# Substrate coupling of an InAlN/GaN channel before and after charge redistribution

## Problem

A two-dimensional electron gas (2DEG) of high density lies at an InAlN/GaN interface. Below it follow an undoped GaN layer of thickness $d_u$, a carbon-doped GaN layer of thickness $d_C$, a lower buffer of thickness $d_b$ and a conducting substrate. Source and drain are grounded. At time $t=0$ the substrate is switched to the potential $-V$, with $V>0$.

(a) Relate the electron density to the charge displaced inside the carbon-doped layer.
(b) Find the substrate-to-channel capacitance just after the switching.
(c) Find how the charge moves, and the capacitance when the motion has ended.
(d) Find the bias for full depletion in both cases, and the time to depletion for a bias between the two.
(e) Find the density and sheet resistance just after the substrate is returned to zero.
(f) Find how the depletion bias changes when the negative charge in the carbon-doped layer has a finite depth.
(g) Evaluate the results for a model device.

## Premises and conventions

1. The stack is planar and all quantities depend on the depth $z$ alone. The $z$ axis points down from the channel at $z=0$. The layers below the channel share one constant permittivity $\varepsilon=\varepsilon_r\varepsilon_0$.
2. Fields, potentials and charges are changes from the unbiased state. The polarisation charges at the interfaces are fixed, so they cancel from these changes. In the unbiased state the interior of the carbon-doped layer is field-free, so there the change in field is also the total field.
3. The channel is a thin sheet at potential zero, and the substrate surface is an equipotential at $-V$. Changes of the confinement energy and Fermi energy with electron density are left out of the model.
4. The region considered has no gate above it, and its surface and barrier charges are fixed. The displacement above the channel therefore does not change.
5. The undoped layer and the lower buffer carry no current and take up no charge. No current crosses either boundary of the carbon-doped layer.
6. Inside the carbon-doped layer, holes carry a current density $J=E_C/\rho$, with constant resistivity $\rho$. Diffusion is left out. In parts (a) to (e) the displaced charge sits in thin sheets at the two boundaries of this layer.
7. The electron mobility $\mu$ is constant.

The elementary charge is $q>0$. The unbiased electron density is $n_s$, and the density under bias is $n$. Two lengths recur:

$$L=d_u+d_C+d_b,\qquad \ell=d_u+d_b .$$

## Solution

### (a) Density and displaced charge

The channel lies at a higher potential than the substrate, so the field points down, towards positive $z$. It drives holes to the bottom of the carbon-doped layer. Let the sheet charge there be $+\sigma$. Because the boundaries block current, the layer stays neutral as a whole, and the sheet at its top carries $-\sigma$.

Let $D_u$, $D_C$ and $D_b$ be the displacements in the three layers. Gauss's law at the two boundaries gives

$$D_C-D_u=-\sigma,\qquad D_b-D_C=+\sigma .$$

Hence $D_b=D_u$ and $D_C=D_u-\sigma$. The potential falls by $V$ from the channel to the substrate:

$$V=\int_0^L E\,dz=\frac{D_u d_u+D_C d_C+D_b d_b}{\varepsilon}
=\frac{D_u L-\sigma d_C}{\varepsilon}.$$

Solving for the displacements yields

$$D_u=\frac{\varepsilon V+\sigma d_C}{L},\qquad
D_C=D_u-\sigma=\frac{\varepsilon V-\sigma\ell}{L}. \tag{1}$$

The second form uses $L-d_C=\ell$.

Now apply Gauss's law to the channel. A loss of electrons leaves the positive sheet charge $q(n_s-n)$. The displacement above the channel has not changed, so this charge equals the displacement below:

$$q(n_s-n)=D_u,\qquad n=n_s-\frac{D_u}{q}. \tag{2}$$

By equation (1), a positive $\sigma$ increases $D_u$. The displaced charge thus removes further electrons at constant bias, although the carbon-doped layer has gained no net charge. Equation (2) holds as long as $D_u\le qn_s$.

### (b) Capacitance just after switching

The current density is finite, so no charge has been displaced at $t=0$. With $\sigma=0$, equation (1) gives

$$D_u(0)=\frac{\varepsilon V}{L}.$$

The capacitance per area is the charge taken from the channel divided by the bias:

$$C_0=\frac{D_u(0)}{V}=\frac{\varepsilon}{d_u+d_C+d_b}. \tag{3}$$

### (c) Redistribution and final capacitance

The downward current adds positive charge to the lower sheet and takes it from the upper sheet. Charge conservation, with $E_C=D_C/\varepsilon$ from equation (1), gives

$$\frac{d\sigma}{dt}=\frac{E_C}{\rho}=\frac{\varepsilon V-\sigma\ell}{\rho\varepsilon L}. \tag{4}$$

This is a linear equation of first order. Its right-hand side vanishes at $\sigma_\infty=\varepsilon V/\ell$, and it can be written

$$\frac{d\sigma}{dt}=\frac{\sigma_\infty-\sigma}{\tau},\qquad
\tau=\rho\varepsilon\,\frac{L}{\ell}. \tag{5}$$

With $\sigma(0)=0$ the solution is

$$\sigma(t)=\frac{\varepsilon V}{\ell}\left(1-e^{-t/\tau}\right).$$

Insert this into equation (1) and use $\ell+d_C=L$:

$$D_u(t)=\frac{\varepsilon V}{L}\left[1+\frac{d_C}{\ell}\left(1-e^{-t/\tau}\right)\right]
=\frac{\varepsilon V}{\ell}\left(1-\frac{d_C}{L}e^{-t/\tau}\right). \tag{6}$$

As $t\to\infty$, $\sigma$ tends to $\varepsilon V/\ell$ and $D_u$ tends to the same value. Their difference $D_C$ tends to zero. The carbon-doped layer then carries no potential drop, and the whole bias lies across $d_u$ and $d_b$. The charge taken from the channel per unit of bias is

$$\boxed{C_\infty=\frac{\varepsilon}{d_u+d_b}},\qquad
\frac{C_\infty}{C_0}=\frac{L}{\ell}=1+\frac{d_C}{d_u+d_b}. \tag{7}$$

The ratio exceeds one for every $d_C>0$.

$C_\infty$ is the capacitance for slow changes of bias, in which $\sigma$ keeps its steady value. For a sudden further change of bias, $\sigma$ is constant, and equation (1) gives

$$\left(\frac{\partial D_u}{\partial V}\right)_\sigma=\frac{\varepsilon}{L}=C_0 .$$

The enhanced coupling therefore belongs to the slow response. The fast response keeps its original value even after redistribution.

### (d) Full depletion

By equation (2), the channel is empty when $D_u=qn_s$. Without redistribution, equation (3) gives the bias

$$V_0=\frac{qn_s}{C_0}=\frac{qn_s(d_u+d_C+d_b)}{\varepsilon}.$$

After redistribution, equation (7) gives

$$\boxed{V_\infty=\frac{qn_s}{C_\infty}=\frac{qn_s(d_u+d_b)}{\varepsilon}}. \tag{8}$$

The second bias is lower by $qn_sd_C/\varepsilon$, which is the potential drop that the carbon-doped layer would take at the field $qn_s/\varepsilon$.

For $V_\infty<V<V_0$ the channel conducts at first and empties later. Set $D_u(t_d)=qn_s=\varepsilon V_\infty/\ell$ in equation (6):

$$1-\frac{d_C}{L}e^{-t_d/\tau}=\frac{V_\infty}{V}
\quad\Longrightarrow\quad
t_d=\tau\ln\frac{d_C/L}{1-V_\infty/V}. \tag{9}$$

At $V=V_0$ the ratio $V_\infty/V$ is $\ell/L$. The argument of the logarithm is then one, and $t_d=0$. As $V$ falls towards $V_\infty$, $t_d$ grows without bound. These two limits agree with the meanings of $V_0$ and $V_\infty$.

### (e) Current collapse after the bias is removed

Let a bias $V<V_\infty$ act until redistribution has ended. The substrate is then returned suddenly to zero, so that $\sigma=\varepsilon V/\ell$ is still in place. Equation (1), with its bias term set to zero, gives

$$D_r=\frac{\sigma d_C}{L}=\frac{\varepsilon Vd_C}{\ell L}
=\varepsilon V\left(\frac1\ell-\frac1L\right)=(C_\infty-C_0)V. \tag{10}$$

This displacement is positive. The channel is therefore still short of electrons although no bias is applied. Its density is

$$n_r=n_s-\frac{(C_\infty-C_0)V}{q}.$$

The sheet resistance is $R=1/(q\mu n)$. With constant mobility, its ratio to the unbiased value $R_s$ is

$$\frac{R}{R_s}=\frac{n_s}{n}=\frac{1}{1-D_u/(qn_s)}. \tag{11}$$

Just after removal, $D_u=D_r$, and with $C_0=qn_s/V_0$ and $C_\infty=qn_s/V_\infty$ this becomes

$$\frac{R_r}{R_s}=\frac{1}{1-V/V_\infty+V/V_0}.$$

The increase is the dynamic part of the on-resistance in this model. It decays as the charge flows back: equation (4) at zero bias reads $d\sigma/dt=-\sigma/\tau$, so the missing charge in the channel falls as $e^{-t/\tau}$, with the time constant of equation (5).

### (f) Finite depth of the negative charge

Holes that leave the top of the carbon-doped layer uncover fixed negative charge. Replace the upper sheet by a region of constant charge density $-qN$, and let the layer be neutral up to its upper boundary before the bias is applied. The positive charge at the bottom stays a thin sheet.

Let $s$ be the depth below the upper boundary of the layer. In the steady state, Gauss's law gives

$$D(s)=D_u-qNs,\qquad 0\le s\le w,\qquad w=\frac{D_u}{qN}.$$

Below $w$ the field is zero. No current flows anywhere in the layer, because the region with a field has no holes and the region with holes has no field. This requires $w\le d_C$. The layer now takes the potential drop

$$V_C=\frac1\varepsilon\int_0^w(D_u-qNs)\,ds=\frac{D_u^2}{2\varepsilon qN}. \tag{12}$$

The layer is neutral as a whole, so $D_b=D_u$ still holds, and the total bias is $V=D_u\ell/\varepsilon+V_C$. At full depletion $D_u=qn_s$, which gives

$$V_w=\frac{qn_s}{\varepsilon}\left(d_u+d_b+\frac{n_s}{2N}\right). \tag{13}$$

The finite depth acts as an added thickness $n_s/(2N)$. As $N\to\infty$, this thickness vanishes and equation (8) returns.

### (g) Numerical illustration

The model device is held at 300 K and has an InAlN/GaN channel with $n_s=$ 2 × 10¹³ $\mathrm{cm^{-2}}$. The thicknesses are $d_u=$ 300 nm, $d_C=$ 1500 nm and $d_b=$ 1000 nm. The growth axis is the $c$ axis, and the lower buffer is given the permittivity of GaN. The static dielectric constant of GaN parallel to $c$ is 10.4 (compiled value, Ioffe Institute). The carbon-doped layer has an assumed resistivity $\rho=$ 10¹² Ω cm and an assumed density $N=$ 5 × 10¹⁸ $\mathrm{cm^{-3}}$ of uncovered charge. The substrate bias is $V=$ 200 V.

**Capacitances.** Equations (3) and (7) give

- $C_0=$ 3.29 × 10⁻⁵ $\mathrm{F\,m^{-2}}$,
- $C_\infty=$ 7.08 × 10⁻⁵ $\mathrm{F\,m^{-2}}$.

The coupling rises by the factor 2.15. By equation (5), the time constant is $\tau=$ 1.98 s.

**Densities and resistances.** Equations (2), (10) and (11), with the displaced charge in thin sheets, give:

| State | Electrons removed ($\mathrm{cm^{-2}}$) | Electrons left ($\mathrm{cm^{-2}}$) | $R/R_s$ |
|---|---|---|---|
| Bias on, before redistribution | 4.11 × 10¹² | 1.59 × 10¹³ | 1.26 |
| Bias on, after redistribution | 8.84 × 10¹² | 1.12 × 10¹³ | 1.79 |
| Bias just removed | 4.74 × 10¹² | 1.53 × 10¹³ | 1.31 |

**Full depletion.** The bias for full depletion is $V_0=$ 974 V without redistribution and $V_\infty=$ 452 V after it. The applied bias lies below both, so the channel still conducts in all three states of the table.

At which biases does the channel stay conducting, and when does it empty at the others? The plot shows the electron density after switching from equations (2) and (6), for four substrate biases and with the thicknesses, $n_s$ and $\rho$ of the model device. At 200 V and 400 V the density settles at a finite value, whereas at 600 V and 800 V, which lie between $V_\infty$ and $V_0$, the channel conducts at first and then empties, sooner at the higher bias.

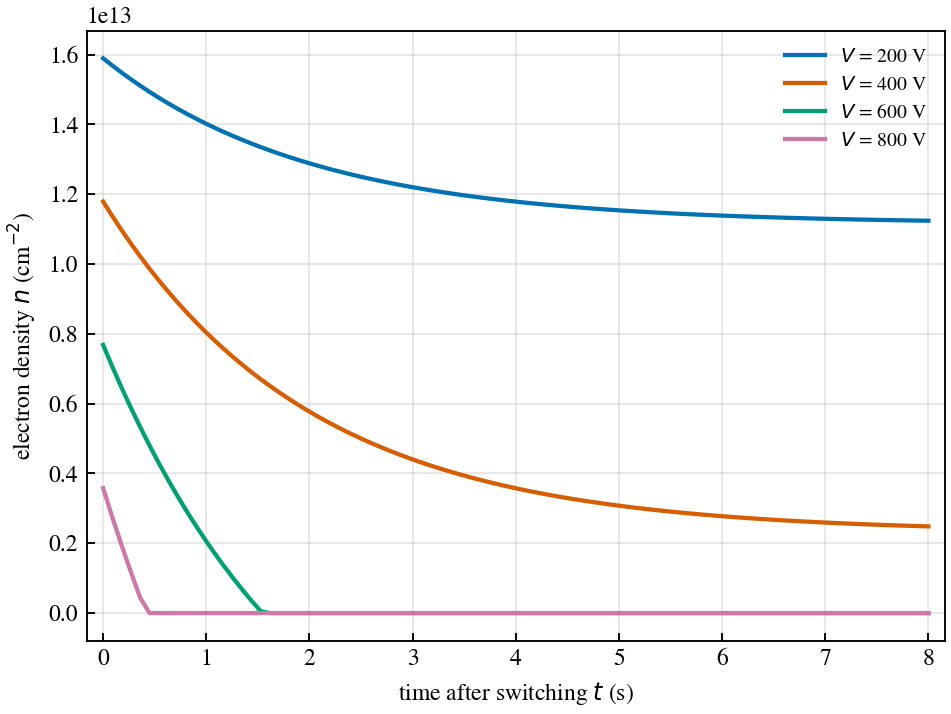

With the assumed $N$, the added thickness in equation (13) is 20 nm, and the depletion bias after redistribution becomes $V_w=$ 459 V. The uncovered region is then 40 nm deep, which is less than $d_C$, as part (f) requires.

At full depletion the field in the undoped layer and the lower buffer is $qn_s/\varepsilon=$ 3.48 × 10⁶ V/cm, whatever their thicknesses. The calculated depletion biases therefore rest on the premise that these layers remain insulating at this field. All results of this part are those of the model device.